**Suppressor breakdown in nickel via filling: kinetic constants from growth speeds**

A model of nickel growth in a through-silicon via from a Watts-type bath takes polyethyleneimine as the suppressor. The fraction q of the surface that it covers lies between 0 and 1. The cathodic overpotential η is counted as a positive magnitude, and v is the speed of the growing surface. The premises are:

- Suppressor adsorbs at the rate ka C (1 − q), with its concentration C at the surface held fixed.
- Growth removes it at the rate kd v q.
- Metal grows on the uncovered fraction, so v = vu (1 − q), with vu = v0 exp(αFη/(Rg T)).

Here T is the temperature, F the Faraday constant and Rg the gas constant. The constants α, v0, ka and kd are positive and independent of η.

**Problem**

The following values are made for this exercise and rounded as data are. The bath is at T = 328 K with C = 0.02 mol/m³. Each overpotential is held constant until the speed is steady:

η₁ = 0.30 V: v₁ = 1.76 nm/s
η₂ = 0.36 V: v₂ = 7.45 nm/s
η₃ = 0.42 V: v₃ = 22.25 nm/s

Each speed has the standard error s = 0.02 nm/s, rounding included. At η₂ the surface starts almost fully covered, and the speed takes t = 11.8 s to rise from 1/10 to 9/10 of its steady value. The standard error of t is 0.2 s. All errors are independent with zero mean; T, C and the overpotentials are treated as exact.

Find α, v0, ka, kd and the critical overpotential ηc at which the covered state loses stability, each with its standard error.

**Solution**

*1. The threshold.* The coverage obeys

dq/dt = ka C (1 − q) − kd vu (1 − q) q.

Define w = ka C/kd, which is a speed. At constant η, vu is constant, so dv/dt = −vu dq/dt. Substitution of 1 − q = v/vu gives

dv/dt = kd v (vu − w − v).

The passive state q = 1 is v = 0. A small positive v changes at the relative rate kd (vu − w), so the passive state loses stability when vu exceeds w. Setting vu = w gives

ηc = (Rg T/(αF)) ln(ka C/(kd v0)).

For vu ≤ w, the right side is negative for every v > 0, and v falls to zero. For vu > w, every positive starting speed leads to the steady speed

v = vu − w = vu − ka C/kd.

The three measured speeds are positive, so all three belong to this active state.

*2. Inversion of the steady speeds.* Let δ = η₂ − η₁ = η₃ − η₂, and let u₁ be the value of vu at η₁. With r = exp(αFδ/(Rg T)), the data satisfy

v₁ = u₁ − w, v₂ = u₁r − w, v₃ = u₁r² − w.

Differences remove w. Write a = v₂ − v₁ and b = v₃ − v₂. Then

r = b/a, u₁ = a/(r − 1), w = u₁ − v₁.

It follows that

α = Rg T ln r/(Fδ), v0 = u₁ exp(−αFη₁/(Rg T)).

The data give r = 2.60, u₁ = 3.55 nm/s and w = 1.79 nm/s. The threshold can be written from the same quantities as

ηc = η₁ + δx, x = ln(w/u₁)/ln r.

Step 2, the inversion of the steady speeds, is illustrated by plotting the stable steady speed v and the uncovered-surface speed vu against η, at T = 328 K and C = 0.02 mol/m³ and with the α, v0 and w obtained from the data. The curve of v passes through the three measured speeds, as three constants found from three data require, and falls to zero at ηc = 257.1 mV. Above this threshold it runs below vu by the constant amount w.

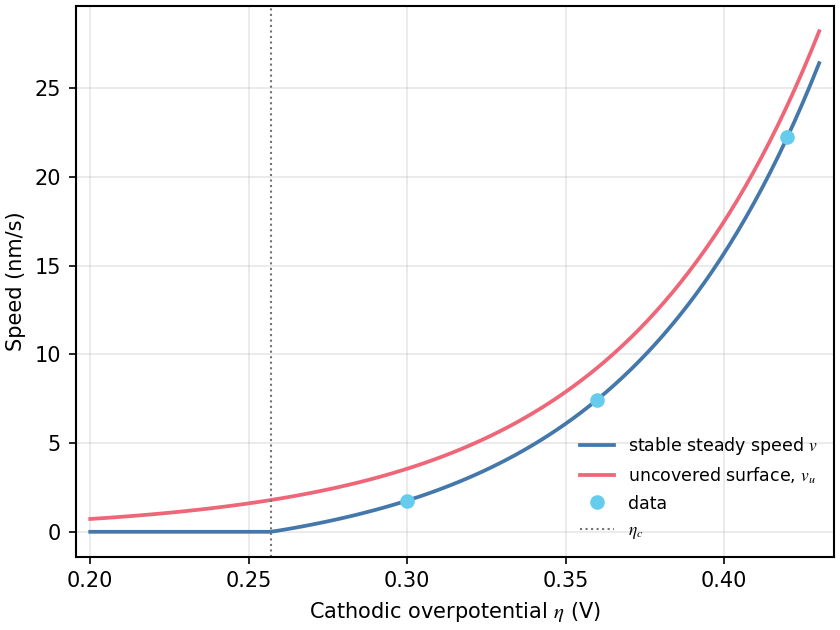

*3. Inversion of the rise time.* The steady speeds contain ka and kd through the ratio w alone, so they cannot separate the two constants. The transient does. With y = v/v₂, the equation of motion at η₂ becomes dy/dt = kd v₂ y(1 − y). Integration of dy/[y(1 − y)] from 1/10 to 9/10 gives 4 ln 3, hence

kd = 4 ln 3/(v₂t), ka = kd w/C.

**How the data errors carry through**

To first order, a quantity with gradient G with respect to (v₁, v₂, v₃) has the standard error s|G|, because the three errors are independent and equal in size. Since ln r = ln b − ln a, its gradient is

L = (1/a, −1/a − 1/b, 1/b).

For w, differentiate the three data equations:

dv₁ = du₁ − dw
dv₂ = r du₁ + u₁ dr − dw
dv₃ = r² du₁ + 2ru₁ dr − dw.

The combination r²dv₁ − 2r dv₂ + dv₃ cancels du₁ and dr and leaves −(r − 1)²dw. The gradient of w is therefore

g = −(r², −2r, 1)/(r − 1)².

Its length gives the error of w:

σ(w) = s √(r⁴ + 4r² + 1)/(r − 1)².

Here the factor multiplying s is 3.35. As δ tends to zero, r − 1 tends to αFδ/(Rg T), and the factor grows as √6 (Rg T/(αFδ))². At fixed s, closely spaced overpotentials therefore determine w poorly.

Let e₁ = (1, 0, 0) and e₂ = (0, 1, 0). Because u₁ = v₁ + w, the gradient of u₁ is g + e₁. The remaining gradients follow:

- α: (Rg T/(Fδ)) L
- ln v0: (g + e₁)/u₁ − (η₁/δ)L
- ηc: (δ/ln r)[g/w − (g + e₁)/u₁ − xL]

For the rate constants, the independent timing error adds in quadrature:

[σ(kd)/kd]² = (s/v₂)² + [σ(t)/t]²
[σ(ka)/ka]² = s²|g/w − e₂/v₂|² + [σ(t)/t]².

The difference inside the last modulus accounts for v₂ entering both w and kd.

**Answer**

α = 0.450 ± 0.003
v0 = 0.0299 ± 0.0014 nm/s
w = 1.79 ± 0.07 nm/s
kd = 0.0500 ± 0.0009 nm⁻¹
ka = 4.48 ± 0.18 m³/(mol s)
ηc = 257.1 ± 1.2 mV

The threshold lies below η₁, as three active states require. Its error must be computed from the data, since α, v0 and w share the same speed errors. Treating those three parameters as independent in ηc = (Rg T/(αF)) ln(w/v0) would give 4.1 mV, which is larger than the correct first-order error because it discards their correlations.